Residual electrons in gallium oxide compensated by a deep acceptor

STATEMENT

A uniform n-type semiconductor holds a net density N_D of ionised shallow donors and a larger density N_A of deep acceptors with energy E_A below the conduction band edge E_C. In thermal equilibrium, if the free-electron density n is much smaller than both N_D and N_A − N_D,

n ≈ g N_C [N_D/(N_A − N_D)] exp[−(E_C − E_A)/kT].

Here g is the degeneracy of the empty acceptor divided by that of the occupied acceptor, N_C is the effective density of states of the conduction band, k is Boltzmann's constant and T is the temperature. If the level depth E_C − E_A does not depend on temperature, a plot of ln(n/T^(3/2)) against 1/kT has the slope −(E_C − E_A). The activation energy of n/T^(3/2) is therefore the full level depth.

PREMISES AND CONVENTIONS

1. The material is uniform, electrically neutral and in thermal equilibrium with Fermi level E_F.

2. N_D is the density of shallow donors minus that of shallow acceptors. It is positive, and all these shallow impurities are ionised.

3. The deep acceptor has two charge states. Empty, it is neutral and has degeneracy g₀; occupied by one more electron, it is negative and has degeneracy g₋. The energy difference between the two states is E_A. Degeneracies are counted separately and are not absorbed into E_A. Thus g = g₀/g₋.

4. Holes are left out of the charge balance.

5. The conduction band is parabolic and isotropic with effective mass m and twofold spin degeneracy, and E_C − E_F is much larger than kT.

PROOF

Step 1. Electrons in the band.
At energy ε above E_C, the density of states per unit volume is

D(ε) = (1/2π²)(2m/ħ²)^(3/2) √ε.

Write x = (E_C + ε − E_F)/kT. The Fermi occupation is 1/(eˣ + 1). Replacing it by e⁻ˣ makes an error which, relative to e⁻ˣ, is 1/(eˣ + 1). This is less than e⁻ˣ, hence at most exp[−(E_C − E_F)/kT] throughout the band, which premise 5 makes small. With this replacement,

n = exp[−(E_C − E_F)/kT] ∫₀^∞ D(ε) exp(−ε/kT) dε.

The substitution ε = kT u turns the integral into (1/2π²)(2mkT/ħ²)^(3/2) ∫₀^∞ √u e⁻ᵘ du. The last integral equals √π/2, so that

n = N_C exp[−(E_C − E_F)/kT], with N_C = 2[mkT/(2πħ²)]^(3/2).

Step 2. Electrons on the acceptor.
In the grand canonical ensemble the empty state has total weight g₀, and the occupied state has total weight g₋ exp[−(E_A − E_F)/kT]. The occupied fraction is the second weight divided by the sum of both:

N_A⁻/N_A = 1/{1 + g exp[(E_A − E_F)/kT]}.

The ratio of neutral to negative acceptors is the ratio of the two weights:

N_A⁰/N_A⁻ = g exp[(E_A − E_F)/kT].

Step 3. Elimination of the Fermi level.
Multiplying this ratio by n from step 1 cancels E_F:

n N_A⁰/N_A⁻ = n₁, with n₁ = g N_C exp[−(E_C − E_A)/kT].

The density n₁ depends on the level and the temperature, but not on N_A or N_D.

Step 4. Charge balance.
The positive charge density is set by N_D, and the negative charge sits in the band and on the acceptors. Neutrality therefore reads

n + N_A⁻ = N_D.

With M = N_A − N_D, this gives N_A⁻ = N_D − n and N_A⁰ = N_A − N_A⁻ = M + n. Inserting both into step 3 yields

n(M + n) = n₁(N_D − n).

For n between 0 and N_D, the left side rises from zero while the right side falls to zero. They cross once, so the equation fixes a single physical density. Written as a quadratic, it is

n² + (M + n₁)n − n₁N_D = 0,

and its positive root is

n = 2n₁N_D/{M + n₁ + √[(M + n₁)² + 4n₁N_D]}.

Step 5. The compensated limit.
Denote the density in the statement by n_c = n₁N_D/M. Expanding the balance of step 4 gives nM = n₁N_D − n(n₁ + n). Division by nM gives the relative excess of n_c over n:

n_c/n − 1 = (n₁ + n)/M.

To express the right side through n alone, use n₁ = n(M + n)/(N_D − n) from step 4. Then n₁ + n = nN_A/(N_D − n), because M + N_D = N_A. Hence

n_c/n − 1 = (n/M + n/N_D)/(1 − n/N_D).

The right side tends to zero when n/M and n/N_D both tend to zero. This proves the stated formula under its two conditions.

A bound that does not require n follows as well. The excess is positive, so n < n_c. Replacing n by n_c in (n₁ + n)/M gives

0 < n_c/n − 1 < n₁N_A/(N_A − N_D)².

Step 6. Position of the Fermi level.
In the same limit N_A⁰/N_A⁻ = (M + n)/(N_D − n) tends to M/N_D. The ratio in step 2 then gives

E_F = E_A + kT ln[gN_D/(N_A − N_D)].

The composition fixes the fraction of occupied acceptors, and this fraction ties the Fermi level to E_A. An electron in the band is thus separated from the Fermi level by the full depth E_C − E_A, apart from a term proportional to T.

Step 7. Activation energy.
Let β = 1/kT, and keep m, g, N_A, N_D and E_C − E_A constant. Since N_C is proportional to β^(−3/2),

d ln n/dβ = −(E_C − E_A) − (3/2)kT.

Dividing n by T^(3/2) removes the second term:

d ln(n/T^(3/2))/dβ = −(E_C − E_A).

If instead the depth falls linearly, E_C − E_A = E₀ − aT with constant E₀ and a, the exponential factor becomes exp(a/k) exp(−E₀/kT). The slope of ln(n/T^(3/2)) is then −E₀, the negative of the depth extrapolated to T = 0, and exp(a/k) enters the prefactor. This completes the proof.

CONSEQUENCE FOR DOPING CONTROL

At fixed N_A and T, differentiation of the stated formula gives

d ln n/d ln N_D = 1 + N_D/(N_A − N_D) = N_A/(N_A − N_D).

A small relative change in the net donor density is therefore amplified by N_A/(N_A − N_D) in the residual electron density. The amplification grows as N_D approaches N_A, as long as the conditions on n continue to hold.

NUMERICAL ILLUSTRATION

Consider a model of an iron-doped β-Ga₂O₃ substrate at 300 K, with N_A = 10¹⁸ cm⁻³ and N_D = 2 × 10¹⁷ cm⁻³. The level depth is assumed to be E_C − E_A = 0.8 eV, independent of temperature. The effective mass is assumed to be 0.3 free-electron masses, and the degeneracies are assumed to be g₀ = 6 and g₋ = 5. The results below belong to this model.

The degeneracy ratio is g = 1.20, and step 1 gives N_C = 4.12 × 10¹⁸ cm⁻³. Step 3 then gives n₁ = 1.80 × 10⁵ cm⁻³. The composition factor is N_D/(N_A − N_D) = 0.250, so the residual electron density is

n ≈ 4.50 × 10⁴ cm⁻³.

The upper bound of step 5 on the relative excess of this value over the root of the quadratic is n₁N_A/(N_A − N_D)² ≈ 2.81 × 10⁻¹³. Both conditions on n are thus met.

The residual electron density pulls away from a density proportional to N_D as N_D approaches N_A. Both are plotted against N_D/N_A for the model level, with T = 300 K and N_A = 10¹⁸ cm⁻³ held fixed. The ratio of the two curves is N_A/(N_A − N_D), the amplification factor derived above.

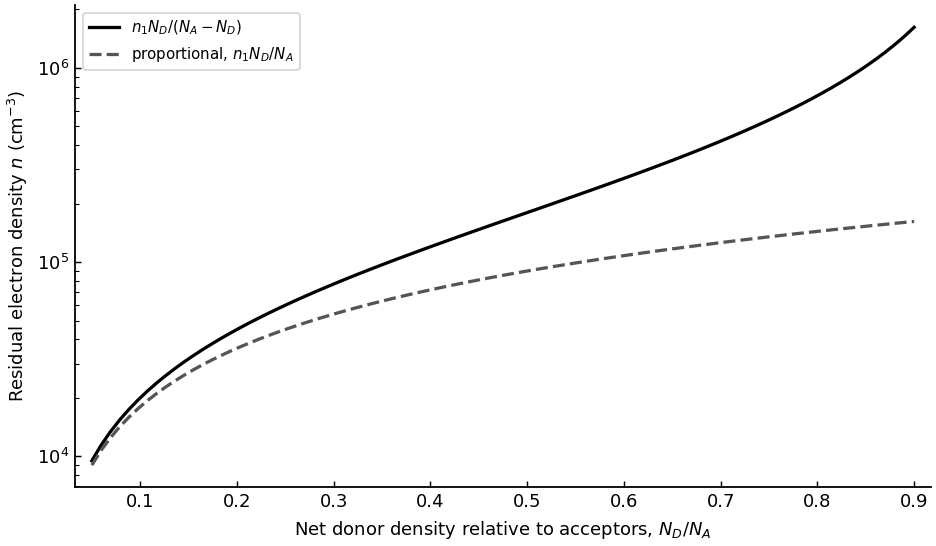

The Fermi level lies 0.831 eV below the conduction band edge. This is 32.1 times kT, in accord with premise 5. The local activation energy read from ln n at this temperature is 0.839 eV, whereas ln(n/T^(3/2)) returns the assumed depth of 0.8 eV. A relative change in N_D at fixed N_A is amplified in n by the factor 1.25.